How does the 2 × 2 KKR determinant in one dimension reduce to a closed band equation?

I am working through the Korringa-Kohn-Rostoker (KKR) method for a chain of identical, symmetric, non-overlapping scatterers with period a. There are two partial waves, even and odd, with phase shifts δ₀ and δ₁, and the secular determinant is supposed to collapse to

cos(ka) = cos(κa + δ₀ + δ₁)/cos(δ₀ − δ₁),

where k is the Bloch wave number and κ the wave number between the scatterers. I get stuck in three places. First, my lattice sums for the structure constants do not converge for real κ. Second, every matrix element has cos(κa) − cos(ka) in its denominator, so I expect the determinant to give a quadratic equation for cos(ka), not a linear one. Third, I want to use the result for deep wells with a = 5 bohr, where the band lies at negative energy and κ is imaginary. What do the phase shifts mean there, and how does a tight-binding band come out?

Answer

The band equation follows from two linear relations. One says how a single site turns an incident wave into a scattered wave, and it contains the phase shifts. The other says how the scattered waves of all other sites make up the incident wave, and it contains the lattice. Your three questions are settled in sections 4, 5 and 7 to 8.

1. Premises and conventions

Use Hartree atomic units, ħ = m = 1, with lengths in bohr and energies in hartree. A single electron obeys

−½ψ″(x) + Σₙ v(x − na) ψ(x) = Eψ(x),   (1)

where n runs over all integers. The potential v of one site is real, bounded, piecewise continuous and even, and it vanishes for |x| > b, with 2b < a. Neighbouring sites are therefore separated by a free interval of length a − 2b, whose potential defines the zero of energy. Both ψ and ψ′ are continuous.

Define κ by κ² = 2E, with κ > 0 for E > 0, and κ = iq with q > 0 for E < 0. By Bloch's theorem for a periodic potential, E belongs to a band when (1) has a nonzero solution with

ψ(x + a) = e^(iθ) ψ(x),   θ = ka real.   (2)

In sections 2 to 5, I assume that E ≠ 0, that cos κa ≠ cos θ, and that the two quantities S₀ and S₁ defined in (5) are finite and different from 0 and 1. Section 6 removes these restrictions.

2. One scatterer

Consider v alone. Let u₀ and u₁ be the solutions at energy E with

u₀(0) = 1, u₀′(0) = 0,   u₁(0) = 0, u₁′(0) = 1.

They are real, and because v is even, u₀ is even and u₁ is odd. The equation has no first-derivative term, so their Wronskian is constant and equals its value at the origin:

u₀u₁′ − u₁u₀′ = 1.   (3)

For x ≥ b each solution is a combination of free waves. With l = 0 or 1,

uₗ(x) = αₗ e^(−iκx) + βₗ e^(iκx),   (4)

and matching value and slope at x = b gives

αₗ = ½ e^(iκb) [uₗ(b) − uₗ′(b)/(iκ)],
βₗ = ½ e^(−iκb) [uₗ(b) + uₗ′(b)/(iκ)].

Define the phase shifts by

Sₗ = e^(2iδₗ) = (−1)ˡ βₗ/αₗ = (−1)ˡ e^(−2iκb) [iκuₗ(b) + uₗ′(b)]/[iκuₗ(b) − uₗ′(b)].   (5)

The factor (−1)ˡ makes S₀ = S₁ = 1 for v = 0. Equation (5) fixes each δₗ up to a multiple of π. For E > 0, βₗ is the complex conjugate of αₗ, so |Sₗ| = 1 and δₗ is real. For E < 0, δₗ is complex. The trigonometric identities used below hold for complex arguments, so one calculation covers both signs of E.

In terms of the phase shifts, (4) reads

u₀ = N₀ cos(κx + δ₀),   u₁ = N₁ sin(κx + δ₁)   for x ≥ b,   (6)

with N₀ = 2α₀e^(iδ₀) and N₁ = −2iα₁e^(iδ₁). Inserting (6) into (3) gives

κN₀N₁ cos(δ₀ − δ₁) = 1.   (7)

Hence cos(δ₀ − δ₁) is not zero, and we may divide by it later.

Now introduce regular waves jₗ and outgoing waves hₗ of each parity:

j₀(x) = cos κx,   h₀(x) = e^(iκ|x|),
j₁(x) = sin κx,   h₁(x) = −i sgn(x) e^(iκ|x|).

A free solution on the two sides of the site has four independent constants, two on each side. The four functions above are linearly independent there, so any such solution can be written as

ψ = p₀j₀ + p₁j₁ + c₀h₀ + c₁h₁.   (8)

The pₗ are the incident amplitudes and the cₗ the scattered amplitudes. The function (8) continues through the scatterer precisely when its even part is a multiple of u₀ and its odd part a multiple of u₁. Writing the cosine and sine in (6) as exponentials gives, for x ≥ b,

e^(iδ₀) cos(κx + δ₀) = j₀ + τ₀h₀,
e^(iδ₁) sin(κx + δ₁) = j₁ + τ₁h₁,

where τₗ = (Sₗ − 1)/2 = i e^(iδₗ) sin δₗ. The whole effect of the scatterer is therefore the pair of conditions

cₗ = τₗpₗ,   with 1/τₗ = −1 − i cot δₗ.   (9)

3. The transmission amplitude

To sort (8) into travelling waves, put

R = (p₀ − ip₁)/2,   L = (p₀ + ip₁)/2,
c₊ = c₀ − ic₁,   c₋ = c₀ + ic₁.

Then

ψ = (R + c₊) e^(iκx) + L e^(−iκx)   to the right of the site,
ψ = R e^(iκx) + (L + c₋) e^(−iκx)   to the left of the site.   (10)

So R and L are the incident waves moving right and left, and c₊ and c₋ are the waves that the site sends to the right and to the left.

A unit wave incident from the left has R = 1 and L = 0, that is, p₀ = 1 and p₁ = i. By (9), c₊ = τ₀ + τ₁ and c₋ = τ₀ − τ₁. The transmission amplitude t = 1 + c₊ and the reflection amplitude r = c₋, both referred to the centre of the site, are

t = (S₀ + S₁)/2 = e^(i(δ₀ + δ₁)) cos(δ₀ − δ₁),
r = (S₀ − S₁)/2 = i e^(i(δ₀ + δ₁)) sin(δ₀ − δ₁).   (11)

For E > 0 the phase shifts are real, so |t|² = cos²(δ₀ − δ₁) and |t|² + |r|² = 1.

4. The structure constants

Return to the chain, and write ψ in the form (10) in the two free intervals next to the site at the origin. If x lies in the right-hand interval, b < x < a − b, then x − a lies in the left-hand one, and (2) demands ψ(x) = e^(iθ) ψ(x − a). Set z = e^(iκa). Since κ ≠ 0, the functions e^(iκx) and e^(−iκx) are independent, and comparing their coefficients gives

R + c₊ = e^(iθ) R/z,   L = e^(iθ) z (L + c₋).   (12)

Conversely, suppose that (9) and (12) hold. Then ψ solves (1) for |x| < a − b. Its copies, shifted by na and multiplied by e^(inθ), agree in the free intervals where they overlap, so they join into a Bloch solution on the whole line. Conditions (9) and (12) are thus both necessary and sufficient.

Solving (12) gives R = Qc₊ and L = Pc₋, with

P = z e^(iθ)/(1 − z e^(iθ)),   Q = z e^(−iθ)/(1 − z e^(−iθ)).   (13)

The product of the two denominators is

1 − 2z cos θ + z² = 2zD,   where D = cos κa − cos θ,

and it is nonzero by the premise of section 1.

These are your lattice sums. The site at +na, with n ≥ 1, carries the Bloch factor e^(inθ) and sends to the left the wave c₋ e^(inθ) e^(−iκ(x − na)), which equals c₋ e^(inθ) zⁿ e^(−iκx). The site at −na likewise sends to the right the wave c₊ e^(−inθ) zⁿ e^(iκx). Adding the contributions of all n ≥ 1 gives

P = Σ zⁿ e^(inθ),   Q = Σ zⁿ e^(−inθ).

For E < 0 we have |z| = e^(−qa) < 1, and these geometric series converge absolutely to (13). For E > 0 we have |z| = 1, and they diverge because their terms do not tend to zero. But (13) was obtained from (12) without any series, so it holds for E > 0 as well. It is continuous in κ wherever D ≠ 0, and therefore equals the limit of the sums taken at κ + iη as η → 0⁺. This justifies summing with a small positive imaginary part of κ, and answers your first question.

To return to the even and odd waves, use p₀ = R + L and p₁ = i(R − L):

p₀ = (P + Q)c₀ + i(P − Q)c₁,
p₁ = −i(P − Q)c₀ + (P + Q)c₁.

Over the common denominator 2zD,

P + Q = (2z cos θ − 2z²)/(2zD) = (cos θ − z)/D = −1 − i sin(κa)/D,
P − Q = 2iz sin θ/(2zD) = i sin θ/D.

The last step of the first line uses z = cos κa + i sin κa. In matrix form, p = Gc, with the structure constants

G₀₀ = G₁₁ = −1 − i sin(κa)/D,   G₀₁ = −G₁₀ = −sin θ/D.   (14)

They depend on κa and θ and contain no reference to v.

5. The determinant

Equation (9) says p = τ⁻¹c, where τ is the diagonal matrix with entries τ₀ and τ₁. Combined with p = Gc, it gives the KKR equation

(τ⁻¹ − G)c = 0.

If c = 0, then p = Gc = 0 and ψ vanishes. A nonzero Bloch solution therefore exists precisely when det(τ⁻¹ − G) = 0.

The term −1 in 1/τₗ cancels the term −1 in the diagonal of G. The matrix M = i(τ⁻¹ − G), whose determinant has the same zeros, has the elements

M₀₀ = cot δ₀ − sin(κa)/D,   M₀₁ = i sin θ/D,
M₁₀ = −i sin θ/D,   M₁₁ = cot δ₁ − sin(κa)/D.   (15)

For E > 0 it is Hermitian. Its determinant is

det M = cot δ₀ cot δ₁ − (cot δ₀ + cot δ₁) sin(κa)/D + (sin²κa − sin²θ)/D².

The numerator of the last term contains a factor D:

sin²κa − sin²θ = cos²θ − cos²κa = −D (cos κa + cos θ).

One power of D cancels, so D det M is linear in cos θ, which answers your second question. Multiplying by D sin δ₀ sin δ₁, which is nonzero under our premises, gives

D sin δ₀ sin δ₁ det M = (cos κa − cos θ) cos δ₀ cos δ₁ − sin κa sin(δ₀ + δ₁) − (cos κa + cos θ) sin δ₀ sin δ₁.

The coefficient of cos κa is cos δ₀ cos δ₁ − sin δ₀ sin δ₁ = cos(δ₀ + δ₁). The coefficient of −cos θ is cos δ₀ cos δ₁ + sin δ₀ sin δ₁ = cos(δ₀ − δ₁). The two terms containing κa combine by the addition theorem, leaving

D sin δ₀ sin δ₁ det M = cos(κa + δ₀ + δ₁) − cos θ cos(δ₀ − δ₁).   (16)

Setting this to zero and dividing by cos(δ₀ − δ₁), as (7) allows, gives the closed band equation

cos(ka) = cos(κa + δ₀ + δ₁)/cos(δ₀ − δ₁).   (17)

Adding π to either phase shift reverses the signs of both numerator and denominator, so the ambiguity left by (5) drops out.

For E > 0, comparison with (11) shows that the right side of (17) is the real part of e^(−iκa)/t. A real k exists when that side lies between −1 and 1, so the allowed energies are those with

|cos(κa + δ₀ + δ₁)| ≤ |t|.

6. The excluded energies

Insert (6) into the combination u₀u₁′ + u₁u₀′ at the cell boundary x = a/2, which lies in the free interval. The result is κN₀N₁ cos(κa + δ₀ + δ₁). With (7), the right side of (17) therefore equals

F(E) = u₀(a/2) u₁′(a/2) + u₁(a/2) u₀′(a/2).   (18)

The condition cos θ = F(E) can be obtained without any of the restrictions of section 1. In the cell |x| ≤ a/2, every solution has the form ψ = Au₀ + Bu₁. Put λ = e^(iθ), and impose ψ(a/2) = λψ(−a/2) and ψ′(a/2) = λψ′(−a/2). By parity these conditions become

(1 − λ)u₀A + (1 + λ)u₁B = 0,
(1 + λ)u₀′A + (1 − λ)u₁′B = 0,

with all functions taken at a/2. Using (3), the determinant of this system is

(1 − λ)²u₀u₁′ − (1 + λ)²u₁u₀′ = 1 + λ² − 2λF = 2λ(cos θ − F).

It vanishes precisely when cos θ = F(E). This confirms (17) by a second route, and extends it to the cases D = 0 and Sₗ = 1.

In the equation uₗ″ = 2(v − E)uₗ, the coefficient of uₗ″ is 1, that of uₗ is linear in E, and the initial values do not depend on E. Hence uₗ(a/2) and uₗ′(a/2) are entire functions of E, and so is F. The coefficients αₗ and βₗ are analytic in κ for κ ≠ 0 and do not vanish for real κ ≠ 0, so their zeros are isolated. At E = 0, and at the isolated energies where an Sₗ is zero or infinite, (17) thus holds in the sense of its limit F(E).

7. Negative energies

For κ = iq, equation (4) becomes uₗ = αₗ e^(qx) + βₗ e^(−qx), and (5) becomes

Sₗ = (−1)ˡ e^(2qb) [quₗ(b) − uₗ′(b)]/[quₗ(b) + uₗ′(b)].   (19)

Now Sₗ is real. Up to the sign (−1)ˡ, it is the ratio of the decaying to the growing part of uₗ. The phase shift is δₗ = −(i/2) ln Sₗ if Sₗ > 0, and δₗ = π/2 − (i/2) ln|Sₗ| if Sₗ < 0. Where αₗ = 0, the solution uₗ decays on both sides, so the poles of Sₗ are the bound states of the single well with that parity.

To remove the complex angles from (17), multiply its numerator and denominator by 2e^(i(δ₀ + δ₁)). The numerator becomes zS₀S₁ + 1/z, and the denominator becomes S₀ + S₁. At negative energy z is the real number w = e^(−qa), so

cos(ka) = (1/w + wS₀S₁)/(S₀ + S₁).   (20)

Every quantity in this form of the band equation is real. Subtracting or adding 1 factorises it:

F − 1 = (1 − wS₀)(1 − wS₁)/[w(S₀ + S₁)],
F + 1 = (1 + wS₀)(1 + wS₁)/[w(S₀ + S₁)].   (21)

For finite S₀ and S₁, the states at k = 0 therefore satisfy wS₀ = 1 or wS₁ = 1, and those at k = π/a satisfy wS₀ = −1 or wS₁ = −1. At these two points the even and odd channels decouple, as the factor sin θ in the off-diagonal elements of (15) also shows.

8. The tight-binding limit

Suppose the single well has an even bound state at E_B = −q_B²/2. Let φ be its real normalised wave function, with the tail φ = C e^(−q_B|x|) for |x| ≥ b. Keep v fixed and let a grow, so that w_B = e^(−q_B a) is the small parameter.

Equation (20) is linear in S₀ once its denominator is cleared. Solving for the reciprocal gives

1/S₀ = w (cos θ − wS₁)/(1 − wS₁ cos θ).   (22)

The left side vanishes at E_B. On the right side S₁ is finite at E_B, for if u₁ decayed together with u₀, their Wronskian would vanish at infinity, contrary to (3). Put ε = E − E_B and expand

1/S₀ = α₀/β₀ = g₁ε + g₂ε² + …,

where g₁ is the first derivative of 1/S₀ with respect to E at E_B, and g₂ is half the second derivative.

The slope g₁ is fixed by the tail of φ. Let χ = ∂u₀/∂E. Differentiating u₀″ = 2(v − E)u₀ with respect to E gives χ″ = 2(v − E)χ − 2u₀, and therefore

(u₀′χ − u₀χ′)′ = 2u₀².

Integrate this from 0 to ∞ at E = E_B. The bracket vanishes at x = 0, because the initial values of u₀ do not depend on E. For x ≥ b we have u₀ = β₀e^(−q_B x), while χ is (dα₀/dE) e^(q_B x) plus terms that decay. The bracket therefore tends to −2q_B β₀ dα₀/dE. The right side integrates to the norm of u₀ on the whole line, which is β₀²/C². Since α₀ = 0 at E_B,

g₁ = (dα₀/dE)/β₀ = −1/(2q_B C²).   (23)

Thus 1/S₀ has a simple zero at E_B. Near E_B, the right side of (22) is of order w and its energy derivative is of order aw. Both tend to zero as a grows, so for large a there is a single solution near E_B, and iteration converges to it.

The right side of (22) expands as w cos θ − w²S₁ sin²θ + O(w³). Because dq/dE = −1/q, we also have w = w_B(1 + aε/q_B + …). At first order, (22) reads g₁ε₁ = w_B cos θ, and (23) gives

ε₁ = −2γ cos(ka),   γ = q_B C² e^(−q_B a).   (24)

This is the nearest-neighbour tight-binding band, with its minimum at k = 0 because γ > 0.

The coefficient γ is minus the hopping integral of two neighbouring orbitals. On the well at x = a, the orbital centred at the origin is C e^(−q_B x), so

∫ φ(x) v(x − a) φ(x − a) dx = C e^(−q_B a) ∫ e^(−q_B s) v(s) φ(s) ds,

where s = x − a runs from −b to b. The Schrödinger equation gives vφ = ½(φ″ − q_B²φ), so the last integrand is the derivative of ½e^(−q_B s)(φ′ + q_Bφ). That expression is 0 at s = b and q_B C at s = −b. The hopping integral is therefore −q_B C² e^(−q_B a) = −γ.

At second order, (22) reads

g₁ε₂ + g₂ε₁² = (a/q_B) w_B ε₁ cos θ − w_B² S₁(E_B) sin²θ.

Using w_B/g₁ = −2γ, this gives

ε₂ = 4γ² (a/q_B − g₂/g₁) cos²(ka) + 2γ w_B S₁(E_B) sin²(ka).   (25)

Each further iteration brings a factor of order aw_B, so

E(k) = E_B + ε₁ + ε₂ + O(a²w_B³).

The odd channel first enters at second order, through S₁. Since ε₂ has the same value at k = 0 and k = π/a, it cancels in the band width, which is 4γ + O(a²w_B³).

9. Numerical illustration: deep square wells

Take a model chain with period a = 5 bohr. Let v = −V₀ for |x| < b, with an assumed depth V₀ = 2 hartree and an assumed half-width b = 1 bohr. All numbers below belong to this model.

Inside the well, u₀ = cos Kx and u₁ = sin(Kx)/K, with K = √(2(E + V₀)). Equation (19) becomes

S₀ = e^(2qb) (q cos Kb + K sin Kb)/(q cos Kb − K sin Kb),
S₁ = −e^(2qb) (q sin Kb − K cos Kb)/(q sin Kb + K cos Kb).   (26)

The poles of S₀ satisfy K tan Kb = q. The lowest one has

E_B = −1.46969 hartree,   q_B = 1.7145 bohr⁻¹,   K_B = 1.0299 bohr⁻¹.

The norm of u₀ at this energy is b + sin(2K_B b)/(2K_B) + cos²(K_B b)/q_B, which the pole condition reduces to b + 1/q_B. Hence

C² = cos²(K_B b) e^(2q_B b)/(b + 1/q_B) = 5.165 bohr⁻¹.

The small parameter is w_B = 1.89 × 10⁻⁴, and (24) gives γ = 0.001676 hartree, or 45.61 meV. The two further quantities needed in (25) follow from (26): S₁(E_B) = −14.49 and g₂/g₁ = 0.973 hartree⁻¹.

Solving the closed equation (20) with (26) for the root near E_B gives the second and third columns of the table. The last two columns are the expansions (24) and (25).

ka | E (hartree) | E − E_B (meV) | ε₁ (meV) | ε₁ + ε₂ (meV)
0 | -1.473018 | -90.636 | -91.225 | -90.630
π/4 | -1.472052 | -64.333 | -64.506 | -64.333
π/2 | -1.469697 | -0.250 | 0 | -0.250
3π/4 | -1.467311 | 64.678 | 64.506 | 64.678
π | -1.466313 | 91.825 | 91.225 | 91.819

These energies can be checked without phase shifts. In the basis of plane waves e^(i(k + 2πn/a)x)/√a, the Hamiltonian of (1) has the diagonal elements ½(k + 2πn/a)² − 2V₀b/a and the off-diagonal elements −V₀ sin[2π(n − n′)b/a]/[π(n − n′)]. Diagonalise it for |n| ≤ 30 at ka = 0, π/2 and π. The lowest eigenvalue lies above the tabulated energy at each of these points, as the variational principle requires of a truncated basis, and the largest difference is 5.3 × 10⁻⁶ hartree.

The whole band lies at negative energy. Its width from the closed KKR equation is 182.46 meV, against 4γ = 182.45 meV from the tight-binding limit. Over the five tabulated points, the cosine band (24) departs from the KKR energies by at most 0.60 meV, which is less than one percent of the width. Adding the second-order term (25) reduces the largest departure to 0.0063 meV.

What the cosine band misses follows the second-order term closely across the whole zone, as the plot of E − E_B − ε₁ from the closed equation (20) beside ε₂ from (25) shows for a = 5 bohr, V₀ = 2 hartree and b = 1 bohr. Both band edges are raised by nearly the same amount, about 0.6 meV, so the width hardly changes. At ka = π/2 only the odd-channel term 2γw_B S₁(E_B) sin²(ka) of ε₂ survives, and it lowers the energy by 0.25 meV.

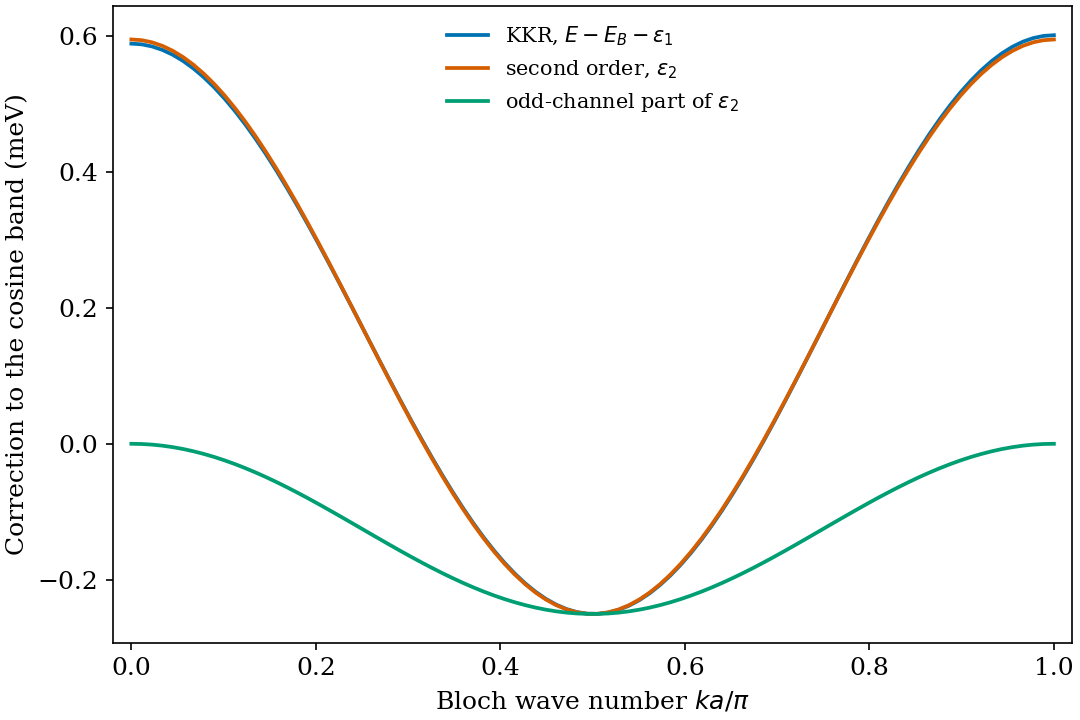

